Dear colleague,

When a constant voltage $V$ charges the depletion layer in the glass of an anodic bond, one third of the supplied energy ends up in the layer and two thirds are dissipated, whatever the series resistance. The derivation below starts from the charge in the glass and ends with the energies for your wafer pair.

\section*{Premises and conventions}

The silicon is the anode and the outer face of the glass is the cathode. I measure $x$ from the bonded interface into the glass and count the electric field $E$ positive along $+x$. All charges and energies are per unit area until the last section, and $e>0$ is the elementary charge. The premises are these.

\begin{enumerate}
\item The problem is one-dimensional. The wafers are already in contact, so no mechanical work is done on closing a gap. The silicon is an equipotential.
\item The glass has a constant permittivity $\varepsilon$ and a fixed temperature. It contains mobile positive ions of charge $+e$ and, before the voltage is applied, is neutral and free of field.
\item The field sweeps the mobile ions out of a layer $0<x<w$ with a sharp edge. They leave behind a uniform fixed charge density $-eN$. Beyond $w$ the glass stays neutral and conducts, and $w$ is smaller than the glass thickness.
\item No charge crosses the silicon--glass interface. The cathode takes up the arriving ions without a voltage drop and without a change in free energy.
\item The voltage stays on until the current has died away.
\end{enumerate}

``Stored'' means electrostatic free energy, and ``dissipated'' means the work of the supply minus the stored energy.

\section*{The charged layer}

In the final state no current flows. The neutral glass, being a conductor, then has no field, and the leads carry no voltage. The whole of $V$ therefore lies across the depletion layer. Gauss's law and the condition at the edge read
\begin{equation}
\varepsilon\,\frac{dE}{dx}=-eN,\qquad E(w)=0 .
\end{equation}
Integration from the edge back to $x$ gives
\begin{equation}
E(x)=\frac{eN}{\varepsilon}\,(w-x),\qquad 0\le x\le w .
\label{field}
\end{equation}
The voltage is the integral of this field:
\begin{equation}
V=\int_0^w E\,dx=\frac{eN w^2}{2\varepsilon},
\qquad\text{so}\qquad
w=\sqrt{\frac{2\varepsilon V}{eN}} .
\label{width}
\end{equation}
The silicon surface carries the positive charge $Q=\varepsilon E(0)$, which balances the fixed charge of the layer:
\begin{equation}
Q=eNw=\sqrt{2\varepsilon eNV} .
\label{charge}
\end{equation}

\section*{The stored energy}

The energy density of the field is $\varepsilon E^2/2$. With \eqref{field},
\begin{equation}
U=\int_0^w\frac{\varepsilon E^2}{2}\,dx
=\frac{(eN)^2}{2\varepsilon}\int_0^w (w-x)^2\,dx
=\frac{(eN)^2w^3}{6\varepsilon} .
\end{equation}
I split the last expression into factors already known from \eqref{width} and \eqref{charge}:
\begin{equation}
U=\frac13\,(eNw)\left(\frac{eNw^2}{2\varepsilon}\right)=\frac{QV}{3} .
\label{stored}
\end{equation}

\section*{The balance}

The silicon starts uncharged and, by premise 4, loses nothing to the glass. The charge that has passed through the supply is therefore the final surface charge $Q$. Since $V$ is constant, the supply has done the work
\begin{equation}
W=\int_0^\infty V\,i\,dt=V\int_0^\infty i\,dt=QV,
\end{equation}
where $i$ is the current density. With no current and no field outside the layer, $U$ is all the energy stored at the end, and at the start nothing was stored. The dissipated energy is the difference:
\begin{equation}
W_{\mathrm{diss}}=W-U=QV-\frac{QV}{3}=\frac{2}{3}\,QV .
\label{law}
\end{equation}
No resistance has entered. Equation \eqref{law} depends on the initial and final states and on the constancy of $V$ between them.

\section*{The same energy, counted in the resistance}

You may prefer to see the heat appear where the current flows. For this I add one premise: the neutral glass and the leads act together as a series resistance, and the field in the neutral glass is set to zero in Gauss's law during charging as well. Let $r(t)$ be the resistance multiplied by the area. It may vary in time, for instance as the neutral glass becomes thinner, but it stays between two positive bounds.

At an intermediate charge $q$ the layer has width $q/(eN)$. By \eqref{width} and \eqref{charge} its voltage is
\begin{equation}
V_{\mathrm d}(q)=\frac{q^2}{2\varepsilon eN}=V\,\frac{q^2}{Q^2} .
\end{equation}
The remaining voltage drives the current $i=dq/dt$ through the resistance:
\begin{equation}
r\,\frac{dq}{dt}=V\left(1-\frac{q^2}{Q^2}\right),\qquad q(0)=0 .
\label{ode}
\end{equation}
Separating the variables and integrating, we obtain
\begin{equation}
q(t)=Q\tanh s(t),\qquad s(t)=\frac{V}{Q}\int_0^t\frac{dt'}{r(t')} .
\label{tanh}
\end{equation}
Because $r$ has a positive lower bound, $s$ is finite at every finite time, and $q$ stays below $Q$. Because $r$ has an upper bound, $s$ grows without limit, and $q$ tends to $Q$. The layer thus reaches the final state assumed above. For constant $r$ one has $s=t/\tau$ with $\tau=rQ/V$.

The heat produced in a time $dt$ is $r\,i^2\,dt$. By \eqref{ode}, $r\,i=V-V_{\mathrm d}$, and $i\,dt=dq$. Time and resistance drop out together, and the heat produced up to charge $q$ is
\begin{equation}
H(q)=\int_0^q V\left(1-\frac{q'^2}{Q^2}\right)dq'
=qV\left(1-\frac{q^2}{3Q^2}\right) .
\label{partial}
\end{equation}
At $q=Q$ this is $2QV/3$, in agreement with \eqref{law}. The resistance sets how fast the heat is released, and the total stays the same.

Equation \eqref{partial} also covers a run that you interrupt. The supply has then delivered $qV$, and the dissipated share is $1-q^2/(3Q^2)$. It starts at 1 and falls towards $2/3$ as the layer fills, so an interrupted charging wastes a larger share than a complete one.

\section*{What the constant voltage costs}

The law changes if you raise the voltage in two steps. Hold the pair at $aV$, with $0<a<1$, until the current has died away, and then go to $V$. By \eqref{charge} the charge after the first step is $\sqrt a\,Q$. The supply delivers
\begin{equation}
W_2=aV\,\sqrt a\,Q+V\left(Q-\sqrt a\,Q\right)
=QV\left[1-\sqrt a\,(1-a)\right] .
\end{equation}
The final state, and with it the stored energy $QV/3$, is the same as before. The loss is therefore
\begin{equation}
W_{\mathrm{diss},2}=QV\left[\frac23-\sqrt a\,(1-a)\right] .
\end{equation}
The derivative of $\sqrt a\,(1-a)$ is $(1-3a)/(2\sqrt a)$, positive below $a=1/3$ and negative above. The loss is thus smallest at $a=1/3$, where
\begin{equation}
W_{\mathrm{diss},2}=\frac23\left(1-\frac{1}{\sqrt3}\right)QV .
\label{two}
\end{equation}
The saving comes from the first part of the charge, which now passes through a smaller voltage difference.

\section*{Your wafer pair}

Take a borosilicate--silicon pair of diameter 150 mm at 1000 V, bonded over its full area $A=\,$177 cm$^2$. For the glass I use a model with an assumed relative permittivity of 5, an assumed fixed charge density $N=\,$10¹⁷ cm$^{-3}$ and an assumed thickness of 0.5 mm. The numbers that follow belong to this model.

Equation \eqref{width} gives a layer width of 2350 nm, which is smaller than the glass thickness, as premise 3 requires. Equation \eqref{charge} gives $Q=\,$0.0377 C/m$^2$, or 6.66 × 10⁻⁴ C over the wafer. The energies for the whole wafer are then:

\begin{center}
\begin{tabular}{lc}
\hline
Energy & Value (J)\\
\hline
delivered by the supply, $QVA$ & 0.666\\
stored in the layer, $QVA/3$ & 0.222\\
dissipated, $2QVA/3$ & 0.444\\
\hline
\end{tabular}
\end{center}

With an assumed constant series resistance of 10⁶ $\Omega$ for the whole wafer, the time constant is $\tau=\,$0.666 s. Doubling the resistance doubles this time and leaves all three energies as they are. A first hold at 333 V, followed by the step to the full voltage, lowers the dissipated energy to 0.188 J by \eqref{two}.

How does the series resistance affect the heat when the full voltage is applied at once? The plot shows the heat produced up to time $t$ in the whole wafer pair at 1000 V, for the assumed constant resistance, half of it and twice it, with the glass parameters held fixed. A larger resistance delays the heat, but all three curves level off at the same 0.444 J.

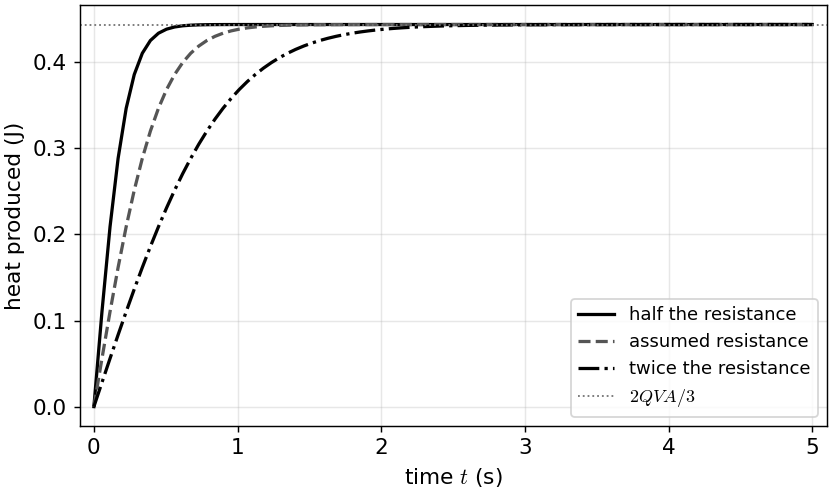

